\section*{The polarisation function of hydrogen}

\subsection*{Problem and conventions}

A polarisation function is a basis function of higher angular momentum than the occupied orbital, added so that the orbital can deform. We find its form for a hydrogen atom in a static uniform electric field, and then ask how well a single Slater function can replace it. At each question marked \textbf{Predict}, write down an answer before reading on.

We use atomic units. The electron is nonrelativistic, spin is omitted, and the nucleus is a fixed point of unit charge. The field $F$ points along $+z$, so it adds $+Fz$ to the potential energy of the electron:
\begin{equation}
H=H_0+Fz,\qquad H_0=-\tfrac12\nabla^2-\frac1r,\qquad \psi_0=\frac{e^{-r}}{\sqrt\pi}.
\end{equation}
The $1s$ function $\psi_0$ is the nondegenerate ground state of $H_0$, with energy $-1/2$. The Hermitian operator
\begin{equation}
A=H_0+\tfrac12
\end{equation}
therefore annihilates $\psi_0$ and has a positive expectation value for every nonzero function orthogonal to it. All functions are taken real. Since $\langle\psi_0|z|\psi_0\rangle=0$ by parity, the energy has no term linear in $F$. The first-order function $F\psi_1$ and the polarisability $\alpha$ are defined by
\begin{equation}\label{eq:series}
\Psi=\psi_0+F\psi_1+\cdots,\qquad E=-\tfrac12-\tfrac12\alpha F^2+\cdots,\qquad \langle\psi_0|\psi_1\rangle=0 .
\end{equation}
The candidate polarisation function is the normalised $2p$ Slater function
\begin{equation}\label{eq:slater}
\chi_\zeta=\left(\frac{\zeta^5}{\pi}\right)^{1/2} z\,e^{-\zeta r},\qquad \zeta>0 .
\end{equation}
For $\zeta=1/2$ it is the $2p_z$ eigenfunction of hydrogen, and we call this exponent the spectroscopic choice. Integrals are reduced with
\begin{equation}\label{eq:int}
\int z^2 f(r)\,d^3r=\frac{4\pi}{3}\int_0^\infty r^4f(r)\,dr,\qquad
\int_0^\infty r^k e^{-\beta r}\,dr=\frac{k!}{\beta^{k+1}} .
\end{equation}

\textbf{Predict.} Will the best exponent be the $2p$ value $1/2$, the $1s$ value $1$, or neither?

\subsection*{Route A: a differential equation and a minimum principle}

\subsubsection*{The first-order function}

Insert the series \eqref{eq:series} into $H\Psi=E\Psi$. The terms of first order in $F$, and the terms of second order projected on $\psi_0$, give
\begin{equation}\label{eq:first}
A\psi_1=-z\psi_0,\qquad \alpha=-2\langle\psi_0|z|\psi_1\rangle .
\end{equation}

\textbf{Predict.} What angular dependence must $\psi_1$ have?

The source $z\psi_0$ has $p_z$ symmetry, and $A$ commutes with rotations. We therefore put $\psi_1=z\,g(r)\,\psi_0$. For a function $f$, the product rule and $\nabla\psi_0=-\hat{\mathbf r}\psi_0$ give $A(f\psi_0)=\psi_0(-\tfrac12\nabla^2f+\partial f/\partial r)$. With $f=zg$ we have $\nabla^2f=z(g''+4g'/r)$ and $\partial f/\partial r=z(g'+g/r)$. Multiplying the first of equations \eqref{eq:first} by $r/(z\psi_0)$ leaves
\begin{equation}\label{eq:ode}
-\tfrac12 r g''+(r-2)g'+g=-r .
\end{equation}

\textbf{Predict.} If $g$ is a polynomial, what is its degree?

A leading term $r^k$ produces $(k+1)r^k$ on the left, so the degree is one. With $g=g_0+g_1r$, equation \eqref{eq:ode} reads $2g_1r+g_0-2g_1=-r$. Hence $g_1=-1/2$, $g_0=-1$, and
\begin{equation}\label{eq:psi1}
F\psi_1=-Fz\left(1+\frac r2\right)\psi_0 .
\end{equation}
Two normalisable solutions differ by a function that $A$ annihilates, which is a multiple of $\psi_0$. The condition $\langle\psi_0|\psi_1\rangle=0$ thus makes \eqref{eq:psi1} unique. Its sign shows that the electron is displaced against the field. From \eqref{eq:first} and \eqref{eq:int},
\begin{equation}\label{eq:alpha}
\alpha=\frac83\int_0^\infty r^4\left(1+\frac r2\right)e^{-2r}\,dr
=\frac83\left(\frac34+\frac{15}{16}\right)=\frac92 .
\end{equation}

\subsubsection*{One Slater function}

To judge a trial function $\phi$ that stands in for $\psi_1$, use the Hylleraas functional
\begin{equation}
J[\phi]=\langle\phi|A|\phi\rangle+2\langle\phi|z|\psi_0\rangle .
\end{equation}

\textbf{Predict.} Can the estimate $-2J[\phi]$ of the polarisability exceed $9/2$?

Replace $z\psi_0$ by $-A\psi_1$ and complete the square. Because $2\langle\psi_1|A|\psi_1\rangle=\alpha$,
\begin{equation}\label{eq:bound}
-2J[\phi]=\frac92-2\langle\phi-\psi_1|A|\phi-\psi_1\rangle\le\frac92 .
\end{equation}
The estimate is a lower bound, and maximising it minimises the error of $\phi$ as measured by $A$.

Take $\phi=c\chi_\zeta$. Then $J=c^2\Delta+2cd$, where $d=\langle\chi_\zeta|z|\psi_0\rangle$ is the dipole coupling and $\Delta=\langle\chi_\zeta|A|\chi_\zeta\rangle$ is the mean excitation energy. Equation \eqref{eq:int} gives
\begin{equation}\label{eq:d}
d=\frac43\,\zeta^{5/2}\,\frac{4!}{(1+\zeta)^5}=\left(\frac{2\sqrt\zeta}{1+\zeta}\right)^5 .
\end{equation}
Differentiation gives $\nabla^2\chi_\zeta=(\zeta^2-4\zeta/r)\chi_\zeta$, and \eqref{eq:int} gives $\langle\chi_\zeta|r^{-1}|\chi_\zeta\rangle=\zeta/2$. Therefore
\begin{equation}\label{eq:gap}
A\chi_\zeta=\left(\frac{1-\zeta^2}{2}+\frac{2\zeta-1}{r}\right)\chi_\zeta,\qquad
\Delta=\frac{\zeta^2-\zeta+1}{2}.
\end{equation}
The minimum of $J$ lies at $c=-d/\Delta$, where $-2J$ takes the value
\begin{equation}\label{eq:result}
\alpha(\zeta)=\frac{2d^2}{\Delta}=\frac{2^{12}\,\zeta^5}{(1+\zeta)^{10}\,(\zeta^2-\zeta+1)} .
\end{equation}
In particular $\alpha(1)=4$.

\textbf{Predict.} Which exponent makes $\Delta$ smallest, which makes $d$ largest, and where does that put the optimum?

Since $\Delta=\tfrac38+\tfrac12(\zeta-\tfrac12)^2$, the excitation energy is smallest at $\zeta=1/2$. Since $2\sqrt\zeta\le1+\zeta$, the coupling is largest at $\zeta=1$. To locate the compromise, differentiate the logarithm:
\begin{equation}
\frac{d\ln\alpha}{d\zeta}=\frac5\zeta-\frac{10}{1+\zeta}-\frac{2\zeta-1}{\zeta^2-\zeta+1}
=-\frac{p(\zeta)}{\zeta(1+\zeta)(\zeta^2-\zeta+1)},
\end{equation}
\begin{equation}\label{eq:cubic}
p(\zeta)=7\zeta^3-9\zeta^2+9\zeta-5 .
\end{equation}
The derivative $p'=21(\zeta-\tfrac37)^2+\tfrac{36}{7}$ is positive, while $p(1/2)=-15/8$ and $p(1)=2$. So $p$ has one real root, which lies between $1/2$ and $1$ and is the global maximum of $\alpha(\zeta)$. Solving the cubic gives
\begin{equation}
\zeta_*=0.797,\qquad \alpha(\zeta_*)=4.475.
\end{equation}

\subsection*{Route B: a secular problem in a Sturmian basis}

This route uses no result of Route A. It treats the atom as a basis-set calculation does, through the Rayleigh--Ritz equations, in a basis chosen to make $A$ diagonal.

\subsubsection*{The basis}

Let $L_n$ denote the associated Laguerre polynomial $L_n^{(3)}$, with the convention
\begin{equation}\label{eq:lag}
L_0=1,\qquad L_1(\rho)=4-\rho,\qquad
\int_0^\infty \rho^3e^{-\rho}L_mL_n\,d\rho=\frac{(n+3)!}{n!}\,\delta_{mn}.
\end{equation}
The hydrogenic $p_z$ state of nuclear charge $Z$ and principal quantum number $N$ is proportional to $z\,e^{-Zr/N}L_{N-2}(2Zr/N)$ and has energy $-Z^2/(2N^2)$.

\textbf{Predict.} How must $Z$ be chosen for each $N$ so that all these states have the energy of $\psi_0$?

Choose $Z=N$. With $N=n+2$ this gives the Coulomb Sturmian functions
\begin{equation}
S_n=z\,L_n(2r)\,\psi_0,\qquad n=0,1,2,\dots
\end{equation}
They obey $[-\tfrac12\nabla^2-(n+2)/r]S_n=-\tfrac12S_n$, which is
\begin{equation}\label{eq:sturm}
AS_n=\frac{n+1}{r}\,S_n .
\end{equation}
With $\rho=2r$, equations \eqref{eq:int} and \eqref{eq:lag} show that they are orthogonal with weight $1/r$:
\begin{equation}\label{eq:orth}
\langle S_m|r^{-1}|S_n\rangle=\frac{(n+1)(n+2)(n+3)}{12}\,\delta_{mn}.
\end{equation}
The matrix of $A$ is consequently diagonal,
\begin{equation}
\langle S_m|A|S_n\rangle=a_n\delta_{mn},\qquad a_n=\frac{n+1}{2}\binom{n+3}{3},
\end{equation}
with $a_0=1/2$ and $a_1=4$.

\textbf{Predict.} How many of the $S_n$ does the field couple to $\psi_0$?

Two. The identity $r=2L_0-\tfrac12L_1(2r)$ gives
\begin{equation}\label{eq:source}
z\psi_0=\frac1r\left(2S_0-\tfrac12S_1\right).
\end{equation}
By \eqref{eq:orth}, the couplings $b_n=\langle S_n|z|\psi_0\rangle$ are $b_0=1$, $b_1=-1$, and $b_n=0$ for $n\ge2$.

\subsubsection*{The secular equations}

Take $\Psi=\psi_0+\sum_{n<M}C_nS_n$ with a finite number $M$ of $p$ functions, and write $E=-\tfrac12+\varepsilon$. Parity removes $\langle\psi_0|S_n\rangle$ and $\langle S_m|z|S_n\rangle$. The Rayleigh--Ritz equations become
\begin{equation}\label{eq:ritz}
\varepsilon=F\sum_n b_nC_n,\qquad
a_mC_m-\varepsilon\sum_n\langle S_m|S_n\rangle C_n=-Fb_m .
\end{equation}

\textbf{Predict.} Do the overlaps $\langle S_m|S_n\rangle$ affect the polarisability?

They do not. All $a_n$ are positive, so at $F=0$ the lowest root $\varepsilon=0$ is simple, and it is analytic in $F$ near zero. Its coefficients $C_n$ vanish at $F=0$, so $\varepsilon$ is of order $F^2$ and the overlap term is of order $F^3$. Thus
\begin{equation}
C_n=-F\,\frac{b_n}{a_n}+O(F^3),\qquad \alpha=2\sum_{n<M}\frac{b_n^2}{a_n}.
\end{equation}
For every $M\ge2$ this yields
\begin{equation}\label{eq:resB}
\psi_1=-2S_0+\tfrac14S_1=-z\left(1+\frac r2\right)\psi_0,\qquad
\alpha=4+\frac12=\frac92 .
\end{equation}
Equations \eqref{eq:sturm} and \eqref{eq:source} give $A(-2S_0+\tfrac14S_1)=-z\psi_0$ at every point. This function therefore satisfies the Schr\"odinger equation to first order, as well as its projection on the basis.

\subsubsection*{One Slater function as a geometric series}

The generating function of the Laguerre polynomials is
\begin{equation}
\sum_{n=0}^\infty t^nL_n(\rho)=(1-t)^{-4}\exp\left(-\frac{\rho t}{1-t}\right),\qquad |t|<1 .
\end{equation}

\textbf{Predict.} What function results if the $S_n$ are summed with coefficients $1,t,t^2,\dots$?

The result is a single Slater function, proportional to \eqref{eq:slater}:
\begin{equation}
u=\sum_{n=0}^\infty t^nS_n=\frac{z\,e^{-\zeta r}}{\sqrt\pi\,(1-t)^4},\qquad t=\frac{\zeta-1}{\zeta+1}.
\end{equation}
The interval $|t|<1$ covers all $\zeta>0$. By \eqref{eq:orth} the series converges in the norm with weight $1/r$. The functions $rz\psi_0$ and $rAu$ have finite norm with that weight, so their scalar products with $u$ may be taken term by term. Using $\langle S_n|A|u\rangle=a_nt^n$ and the binomial series $\sum_n\binom{n+3}{3}y^n=(1-y)^{-4}$ with $y=t^2$, we obtain
\begin{equation}
\langle u|z|\psi_0\rangle=\sum_n b_nt^n=1-t,
\end{equation}
\begin{equation}\label{eq:uAu}
\langle u|A|u\rangle=\sum_n a_ny^n=\frac12\frac{d}{dy}\frac{y}{(1-y)^4}=\frac{1+3t^2}{2(1-t^2)^5}.
\end{equation}
In the basis $\{\psi_0,u\}$ the secular determinant gives
\begin{equation}
\varepsilon\left(\varepsilon\langle u|u\rangle-\langle u|A|u\rangle\right)=F^2(1-t)^2 .
\end{equation}
Its lower root is $\varepsilon=-F^2(1-t)^2/\langle u|A|u\rangle+O(F^4)$, so the polarisability in this basis is
\begin{equation}\label{eq:alphat}
\alpha=\frac{4(1-t)^2(1-t^2)^5}{1+3t^2}.
\end{equation}
Now substitute
\begin{equation}
1-t=\frac{2}{1+\zeta},\qquad 1-t^2=\frac{4\zeta}{(1+\zeta)^2},\qquad
1+3t^2=\frac{4(\zeta^2-\zeta+1)}{(1+\zeta)^2}.
\end{equation}
The outcome is $2^{12}\,\zeta^5/[(1+\zeta)^{10}(\zeta^2-\zeta+1)]$, in agreement with \eqref{eq:result}. At $\zeta=1$ we have $t=0$ and $u=S_0$, so the value $4$ is the first term of the sum in \eqref{eq:resB}.

\textbf{Predict.} From the coefficients in \eqref{eq:resB}, estimate the best $t$.

The first two coefficients of $\psi_1$ have the ratio $-1/8$, and those of $u$ have the ratio $t$. Matching them gives $\zeta=7/9$ and $\alpha=4.470$. The maximum itself follows from
\begin{equation}
\frac{d\ln\alpha}{dt}=-\frac{2\,(15t^3+3t^2+9t+1)}{(1-t^2)(1+3t^2)} .
\end{equation}
The cubic in the numerator increases monotonically, because $45t^2+6t+9$ has no real zero. Its one real root is $t_*=-0.113$, which gives $\zeta_*=0.797$ and $\alpha=4.475$.

\subsection*{The spectroscopic choice against the optimum}

\textbf{Predict.} The exponent $1/2$ gives the lowest $p$ eigenstate of the atom. What share of $9/2$ does it recover?

It gives $\alpha(1/2)=2^{19}/3^{11}$, or 65.8\% of the full value. The table collects \eqref{eq:d}, \eqref{eq:gap} and \eqref{eq:result}, with the mean radius $\langle r\rangle=5/(2\zeta)$ of $\chi_\zeta$.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Choice & $\zeta$ & $d$ & $\Delta$ & $\langle r\rangle$ & $\alpha(\zeta)$ & Share of $9/2$ \\
\hline
Spectroscopic & $1/2$ & 0.745 & 0.375 & $5$ & 2.960 & 65.8\% \\
Optimum & 0.797 & 0.968 & 0.419 & 3.14 & 4.475 & 99.5\% \\
$1s$ exponent & $1$ & $1$ & $1/2$ & $5/2$ & $4$ & 88.9\% \\
\hline
\end{tabular}
\end{center}

Going from $\zeta=1/2$ to $\zeta_*$ raises $\Delta$ by a factor of 1.12 but raises $d^2$ by a factor of 1.69. The error in the polarisability falls from 1.54 to 0.025.

The radial extent accounts for the difference. The function $\psi_1$ carries the ground-state exponential $e^{-r}$, and its mean radius is
\begin{equation}
\frac{\langle\psi_1|r|\psi_1\rangle}{\langle\psi_1|\psi_1\rangle}
=\frac{\int_0^\infty r^5(1+r/2)^2e^{-2r}\,dr}{\int_0^\infty r^4(1+r/2)^2e^{-2r}\,dr}=3.08.
\end{equation}
The optimised function, with mean radius 3.14, nearly matches this, whereas the $2p$ eigenfunction, with mean radius $5$, is too diffuse.

The polarisability $\alpha(\zeta)$ of a single Slater function, plotted against its exponent, stays below the exact value $9/2$ and almost touches it at $\zeta_*=0.797$. The spectroscopic choice $\zeta=1/2$ lies well down the steep, diffuse side of the maximum. On the compact side the curve falls more slowly, and at the $1s$ exponent $\zeta=1$ it still reaches $4$.

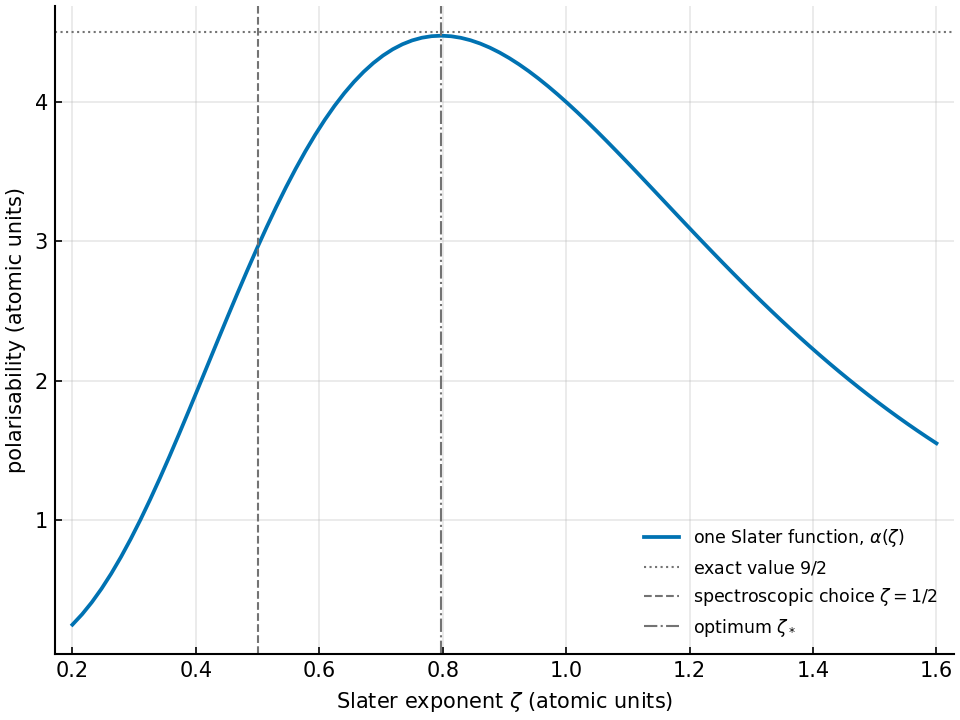

In the language of Route B, the components of $u$ with $n\ge2$ add to $\langle u|A|u\rangle$ and contribute nothing to $\langle u|z|\psi_0\rangle$. Their share of the sum \eqref{eq:uAu} is
\begin{equation}
w=1-\frac{(1+8t^2)(1-t^2)^5}{1+3t^2}.
\end{equation}
This is 21.4\% for the spectroscopic choice, $t=-1/3$, and 0.46\% at the optimum. A polarisation function for this atom should therefore be fitted to the deformation of the ground state, which is more compact than the lowest excited $p$ orbital.

\subsection*{What each route assumes}

Both routes assume the Hamiltonian stated at the start and concern the leading response at $F=0$. Both take the $s$ function to be the field-free eigenfunction, so that $A\psi_0=0$, and keep it fixed while $\zeta$ varies. In both, the optimum means the exponent that maximises the static dipole polarisability.

Route A assumes that the Schr\"odinger equation can be solved order by order in $F$ with normalisable corrections; it does not use convergence of the series. It needs $\psi_0$ to be the nondegenerate ground state, both for the uniqueness of $\psi_1$ and for the bound \eqref{eq:bound}. The polynomial form of $g$ is a trial that substitution and uniqueness justify. The polarisability of a restricted basis is defined through the minimum of $J$.

Route B takes as known the hydrogenic $p$ eigenfunctions and the orthogonality and generating function of the Laguerre polynomials. It defines the polarisability through the lowest root of a finite secular problem, expanded in $F$ at fixed basis. It needs no completeness of the $S_n$, because the source \eqref{eq:source} lies in the span of two of the functions $S_n/r$. The agreement of \eqref{eq:alphat} with \eqref{eq:result} shows that the two definitions give the same polarisability for every $\zeta>0$.